The continuous shape measure and the minimal distortion path: margin comments in eight problems

The statement. After optimal scaling, the shape measure of a structure Q with respect to a reference polyhedron P is S_P(Q) = 100 sin²θ, where θ is the angle between the centred 3N-vectors in their best alignment. For two references A and B, any structure obeys

arcsin(√(S_A)/10) + arcsin(√(S_B)/10) ≥ θ_AB,

with equality on the minimal distortion path. Here S_A and S_B stand for S_A(Q) and S_B(Q), and θ_AB is the angle between the references. Each problem is attached to one phrase of this statement or of its application to CuCl₅³⁻.

Conventions. A structure consists of N labelled points of equal weight, not all coincident. Q has the positions q_k and the centroid q_c, and P has the positions p_k. The measure is defined by

S_P(Q) = 100 min [ Σ_k |q_k − t − s R p_π(k)|² / Σ_k |q_k − q_c|² ].   (1)

The minimum runs over translations t, scale factors s ≥ 0, orthogonal 3×3 matrices R (reflections included) and pairings π. A pairing is a permutation of the ligands. The central atom counts among the N points and is paired with the centre of the reference, so N = 6 for CuCl₅³⁻.

Problem 1. Beside "after optimal scaling": where does the sine come from?

Carry out the minimisation over t and s in (1).

Solution. Measure the q_k and the p_k from their own centroids, which merely redefines t. String the coordinates into vectors q and p with 3N components each. A choice g = (R, π), called an alignment, turns p into the vector gp with the entries R p_π(k). This vector is centred too and has the length |p|.

In the numerator of (1) the term linear in t contains a sum of centred positions and vanishes. The numerator is therefore |q − s gp|² + N|t|², which is least at t = 0. The denominator is |q|².

Let ω be the angle between q and gp. Completing the square gives

|q − s gp|² = |q|² sin²ω + (s|p| − |q| cos ω)².

For ω ≤ 90° the best scale is s = (|q|/|p|) cos ω, and the residual is |q|² sin²ω. For ω > 90° the best admissible scale is s = 0, with the residual |q|². Since −R is allowed along with R and turns ω into 180° − ω, the smallest angle does not exceed 90°. The sine increases up to 90°, so the smallest angle gives the smallest residual:

S_P(Q) = 100 sin²θ(P,Q),   θ(P,Q) = min over g of ∠(q, gp).   (2)

The minimum is attained, because the orthogonal matrices form a compact set and the pairings are finite in number. It follows that 0 ≤ S ≤ 100 and that θ = arcsin(√S/10) with the principal branch.

Note on the scale. The fitted reference is the projection of q onto the line through gp, and its length is |q| cos θ. Scaling the reference to the length |q| would give the different function 400 sin²(θ/2).

Note on reflections. If P has a mirror plane, an improper R acting on P equals a proper rotation combined with a relabelling. For such a reference, (1) has the same value when R is restricted to proper rotations.

Problem 2. Beside "any structure obeys": why do the angles satisfy a triangle inequality?

Show that θ is symmetric in its two arguments, and prove the inequality, allowing for the fact that each of its three angles has its own best alignment.

Solution. The maps g preserve scalar products in 3N dimensions and form a group. Hence ∠(q, gp) = ∠(g⁻¹q, p), and g⁻¹ runs through the whole group when g does. Thus θ(P,Q) = θ(Q,P) and S_P(Q) = S_Q(P), although the denominator of (1) refers to Q alone. For the same reason θ is unchanged if either structure is rotated or relabelled beforehand.

Next take three unit vectors a, q and b, with α = ∠(a, q) and β = ∠(q, b). Write

a = q cos α + a⊥ sin α,   b = q cos β + b⊥ sin β,

where a⊥ and b⊥ are unit vectors perpendicular to q. Because a⊥·b⊥ ≥ −1,

a·b = cos α cos β + (a⊥·b⊥) sin α sin β ≥ cos(α + β).

For α + β ≤ 180° the cosine is decreasing, and so

∠(a, b) ≤ α + β.   (3)

For a larger sum, (3) holds because no angle exceeds 180°.

Now let a and b be the normalised vectors of A and B, each in its best alignment with q. Then α = θ_A and β = θ_B, where θ_A = θ(A,Q) and θ_B = θ(B,Q). These a and b need not be best aligned with each other, but θ_AB is a minimum over alignments and cannot exceed their angle. With the abbreviation Θ = θ_AB,

Θ ≤ ∠(a, b) ≤ θ_A + θ_B.   (4)

Inserting (2) gives

arcsin(√(S_A)/10) + arcsin(√(S_B)/10) ≥ Θ.   (5)

No symmetry of A, B or Q was assumed.

Problem 3. Beside "with equality": which structures reach the bound?

For Θ > 0, construct the structures that turn (5) into an equation, and show that there are no others.

Solution. This time take unit vectors a and b that are best aligned with each other, so that a·b = cos Θ. The unit vector w = (b − a cos Θ)/sin Θ is perpendicular to a. The great circle from a to b is a cos λΘ + w sin λΘ with 0 ≤ λ ≤ 1, or

q(λ) = u a + v b,   u = sin((1 − λ)Θ)/sin Θ,   v = sin(λΘ)/sin Θ.   (6)

This vector is centred and normalised, and it makes the angles λΘ with a and (1 − λ)Θ with b.

It remains to exclude that a new rotation or pairing lowers one of these angles somewhere along the way. Minimisation gives θ_A ≤ λΘ and θ_B ≤ (1 − λ)Θ. If either inequality were strict, the sum would fall below Θ, in contradiction to (5). Both are therefore equations, and

S_A = 100 sin²(λΘ),   S_B = 100 sin²((1 − λ)Θ).   (7)

Eliminating λ gives the curve of the path in the plane of the two measures:

√(S_B) = sin Θ √(100 − S_A) − cos Θ √(S_A).

Conversely, let θ_A + θ_B = Θ. If one angle vanishes, Q has the shape of A or B. Otherwise both steps of (4) must be equations. The first says that a and b are best aligned with each other. The second requires a⊥·b⊥ = −1, so that q lies in the plane of a and b, between them. Thus Q is a point of an arc (6), up to position, size, orientation and labelling.

The arc has the angular length Θ. By repeated use of the triangle inequality, the angles along any chain of structures from A to B add up to at least Θ. In this sense the arc is a minimal distortion path.

Note on the arcsines. At λ = 1/2 the two measures are each 50(1 − cos Θ), and their sum is S_A(B)/(1 + cos Θ). For Θ < 90° this is less than S_A(B), so the measures themselves violate the triangle inequality.

Problem 4. Beside "best alignment": how is the rotation found?

Define the trigonal bipyramid A and the square pyramid B, and bound the scalar product of a structure with each of them over all R.

Solution. Put the centre at the origin and the ligands at unit distance, with r = √15/4:

Place    A                       B
1        (0, 0, 1)               (0, 0, 1)
2, 3     (0, ±√3/2, −1/2)        (0, ±r, −1/4)
4, 5     (±1, 0, 0)              (±r, 0, −1/4)

In A, places 1, 2 and 3 are equatorial, and places 4 and 5 are axial. In B, place 1 is the apex. The symmetry C₄ᵥ leaves the apex–centre–base angle free, so its value is part of the definition of B. We choose arccos(−1/4) = 104.48°, which puts the centre at the centroid. Both references are then centred, and both 3N-vectors have the length √5.

Keep the labels of the reference fixed, and let the pairing renumber the q_k. If p_k has the components (x_k, y_k, z_k), and e_x, e_y, e_z are the unit vectors of the axes, then

Σ_k q_k·(R p_k) = (R e_x)·m_x + (R e_y)·m_y + (R e_z)·m_z,

with m_x = Σ x_k q_k, m_y = Σ y_k q_k and m_z = Σ z_k q_k. By the Cauchy–Schwarz inequality this is at most

F = |m_x| + |m_y| + |m_z|.

If the three vectors m are nonzero and mutually perpendicular, a single R attains the bound: the one that turns each axis into the direction of its m. For the two references,

F_A = |q₄ − q₅| + (√3/2)|q₂ − q₃| + |q₁ − (q₂ + q₃)/2|,   (8)

F_B = r|q₄ − q₅| + r|q₂ − q₃| + |q₁ − (q₂ + q₃ + q₄ + q₅)/4|.   (9)

These expressions are unchanged by a shift of origin, so positions may be measured from the Cu atom. The length |q| must still be taken about the centroid.

Problem 5. Beside "θ_AB": which of the 5! pairings is the best?

Find Θ for the two references, and decide whether the path is unique.

Solution. Insert the vertices of A, in any order, as the q_k of (9). They are five unit vectors with zero sum, so the last term is |q₁ + q₁/4| = 5/4, whichever vertex takes place 1.

The other two terms contain the distances within two disjoint pairs of vertices. In A the axial–axial distance is 2, the equatorial–equatorial distance is √3 and the axial–equatorial distance is √2. The possible sums for two disjoint pairs are 2 + √3, √3 + √2 and 2√2, and they give

F_B = 4.8635, 4.2964 and 3.9886.

The first is the largest. It is attained with the labels of Problem 4 and R equal to the unit matrix, because the three vectors m then point along +x, +y and +z. Division by the product √5·√5 of the lengths gives

cos Θ = [r(2 + √3) + 5/4]/5 = (5 + 2√15 + 3√5)/20.   (10)

Hence Θ = 13.417° and S_A(B) = S_B(A) = 5.384.

In every best pairing one equatorial vertex of A becomes the apex, while the other two equatorial vertices and the two axial vertices become the two diagonals of the base. The three choices of apex are related by the threefold axis of A. The eight assignments that remain for each choice are related by the symmetry operations of B. Each pairing fixes R, by Problem 4. All best alignments thus give the same sequence of shapes, and the minimal distortion path is unique up to orientation and labelling.

Problem 6. Beside "the minimal distortion path": what does CuCl₅³⁻ look like on it?

Find the symmetry, the bond angles and the ratios of bond lengths along the path.

Solution. Both references have the length √5, so (6) can be applied to their coordinates directly. Cu stays at the origin, and up to a common scale the chlorine atoms are at

Cl1: (0, 0, u + v),
Cl2, Cl3: (0, ±(√3u/2 + rv), −u/2 − v/4),
Cl4, Cl5: (±(u + rv), 0, −v/4).

The angles Cl4–Cu–Cl5 and Cl2–Cu–Cl3 are

φ₄₅ = 180° − 2 arctan[v/(4u + 4rv)],
φ₂₃ = 2 arctan[(2√3u + 4rv)/(2u + v)].

Let a_k and b_k be the unit position vectors of ligand k in the two references. Its bond length d_k follows from

d_k² = (u + v)² − 2uv(1 − a_k·b_k).   (11)

Here a₁·b₁ = 1, a₄·b₄ = r = 0.9682 and a₂·b₂ = (1 + 3√5)/8 = 0.9635. Between the end points uv is positive, and therefore d₁ > d₄ = d₅ > d₂ = d₃. The table lists the measures (7) together with the geometry.

λ      S_A      S_B      φ₄₅/°    φ₂₃/°    d₄/d₁     d₂/d₁
0      0    5.384    180.0    120.0    1.0000    1.0000
1/4    0.342    3.053    172.8    127.8    0.9940    0.9931
1/2    1.365    1.365    165.5    135.5    0.9920    0.9908
3/4    3.053    0.342    158.3    143.3    0.9940    0.9931
1      5.384    0    151.0    151.0    1.0000    1.0000

The axial angle closes and the equatorial angle opens until they meet at the pyramid, with Cl1 as the pivot. Both coordinate planes through the z axis are mirror planes throughout. Between the end points the three different bond lengths force any symmetry operation to fix Cl1 and to map each pair onto itself. The point group therefore runs from D₃ₕ through C₂ᵥ to C₄ᵥ.

Note on rigid bonds. By Problems 3 and 5 this path contains all cases of equality. A geometry with five equal Cu–Cl bonds, other than A and B themselves, is not on it and obeys (5) as a strict inequality.

Note on the midpoint. By (5), at least one of θ_A and θ_B is Θ/2 or more. No geometry of CuCl₅³⁻ has both measures below 1.365.

Problem 7. Beside "the measure of a given structure": when can the search over pairings be skipped?

Find a condition under which a trial pairing is the best one, and evaluate it for A and B.

Solution. Orient and label the reference p so that it is best rotated for the trial pairing, at the angle ω from q. Call a permutation a symmetry of P if an orthogonal matrix produces it. Such a permutation can be absorbed into R and gives the same best angle ω.

Suppose that ∠(p, gp) ≥ δ_P for all g whose permutation is not a symmetry. Then (3) gives ∠(q, gp) ≥ δ_P − ω for these g. The trial pairing is therefore the best one if

ω < δ_P/2.   (12)

A suitable δ_P follows from inserting the relabelled reference into its own bound F.

The symmetries of A are the permutations that keep the axial pair. Any other permutation fills places 4 and 5 with two equatorial vertices, or with one equatorial and one axial vertex. The remaining three vertices may be ordered at will, since permuting places 1, 2 and 3 is a symmetry. In the first case put the axial vertices in places 2 and 3, and (8) gives 1 + 2√3. In the second case put the two remaining equatorial vertices there, and (8) gives the smaller value √2 + 3/2 + √5/2. We may thus take

cos δ_A = (1 + 2√3)/5,   δ_A/2 = 13.39°.

In B the distances are 2r across the base, √(5/2) from apex to base and √2 r along a basal edge, in decreasing order. The last term of (9) is again 5/4. The symmetries are the permutations that keep both diagonals as pairs. For any other permutation the two distances in (9) add up to at most 2r + √(5/2), so we may take

cos δ_B = [r(2r + √(5/2)) + 5/4]/5,   δ_B/2 = 10.69°.

Problem 8. Beside "between bipyramid and pyramid": how far from the path is a given CuCl₅³⁻ geometry?

Take two model anions of symmetry C₂ᵥ, both with the assumed angles φ₄₅ = 165° and φ₂₃ = 135°, and with both pairs bent away from Cl1. In model I all five bonds have the assumed length d = 2.3 Å. In model II the bond to Cl1 has the assumed length 2.6 Å, and the other four keep the length d. Find both measures and the excess Δ = θ_A + θ_B − Θ.

Solution. Put μ = φ₂₃/2, ν = φ₄₅/2 and ℓ = d₁/d. In units of d, with Cu at the origin, Cl1 is at (0, 0, ℓ), Cl2 and Cl3 are at (0, ±sin μ, −cos μ), and Cl4 and Cl5 are at (±sin ν, 0, −cos ν).

The centroid of the six atoms lies on the z axis at (ℓ − 2 cos μ − 2 cos ν)/6. Subtracting it gives

|q|² = ℓ² + 4 − (ℓ − 2 cos μ − 2 cos ν)²/6.

For both references the vectors m point along +x, +y and +z, so the bounds (8) and (9) are attained:

F_A = 2 sin ν + √3 sin μ + ℓ + cos μ,
F_B = 2r(sin μ + sin ν) + ℓ + (cos μ + cos ν)/2.

The angle for this pairing follows from cos ω = F/(√5 |q|). All four angles obtained in this way satisfy (12), so they are θ_A and θ_B, and (2) gives the measures.

Quantity         Model I     Model II
θ_A/°            6.702       7.153
θ_B/°            6.718       7.167
S_A              1.362       1.550
S_B              1.368       1.557
Δ/°              0.0027      0.9036
θ_A/Θ            0.4995      0.5331
1 − θ_B/Θ        0.4993      0.4658

On the path the last two rows would both equal λ. Off the path they differ by Δ/Θ. The excess also bounds the distance from the path. If Q lies at the angle ε from the point q(λ), the triangle inequality gives θ_A ≤ λΘ + ε and θ_B ≤ (1 − λ)Θ + ε. Adding the two shows that ε ≥ Δ/2.

Model I has a positive excess, as Problem 6 requires for five equal bonds. The excess is less than a thousandth of Θ, and both estimates of λ lie within a hundredth of 1/2.

Model II has the same Cl–Cu–Cl angles as model I, yet both of its measures are larger. Bond angles alone therefore do not fix the position of a structure relative to the path. For this model the left side of (5) is 14.32°, against Θ = 13.42°. The excess is 6.7 % of Θ, and the anion lies at least Δ/2 = 0.45° from every structure on the minimal distortion path between the trigonal bipyramid and the square pyramid.

The measure S_A runs in the plot from 0 at the bipyramid to 5.384 at the pyramid, and the curve gives S_B along the path (7) for Θ = 13.42°. By (5), no structure lies below this curve. Model I is indistinguishable from the midpoint of the path on this scale, while model II, with the same angles but the bond to Cl1 stretched from 2.3 Å to 2.6 Å, lies visibly above the curve.

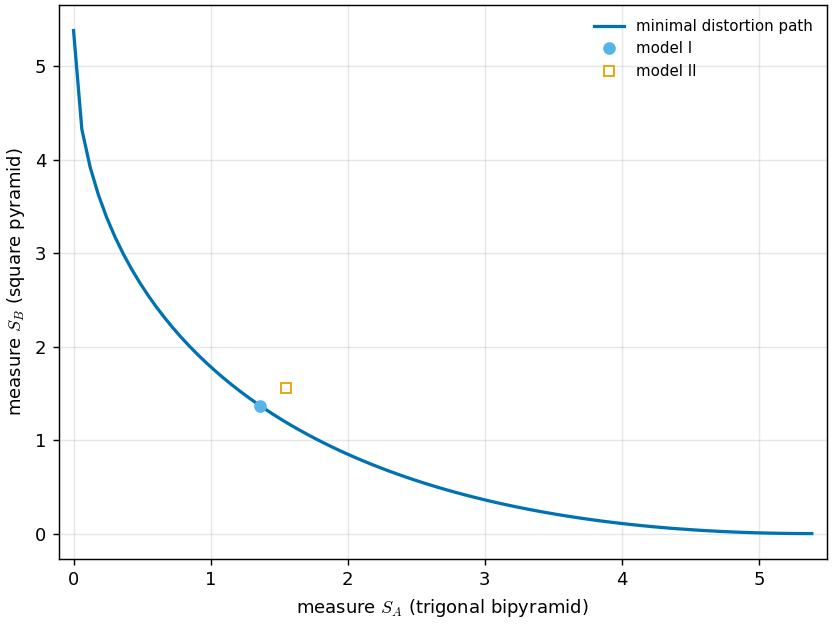

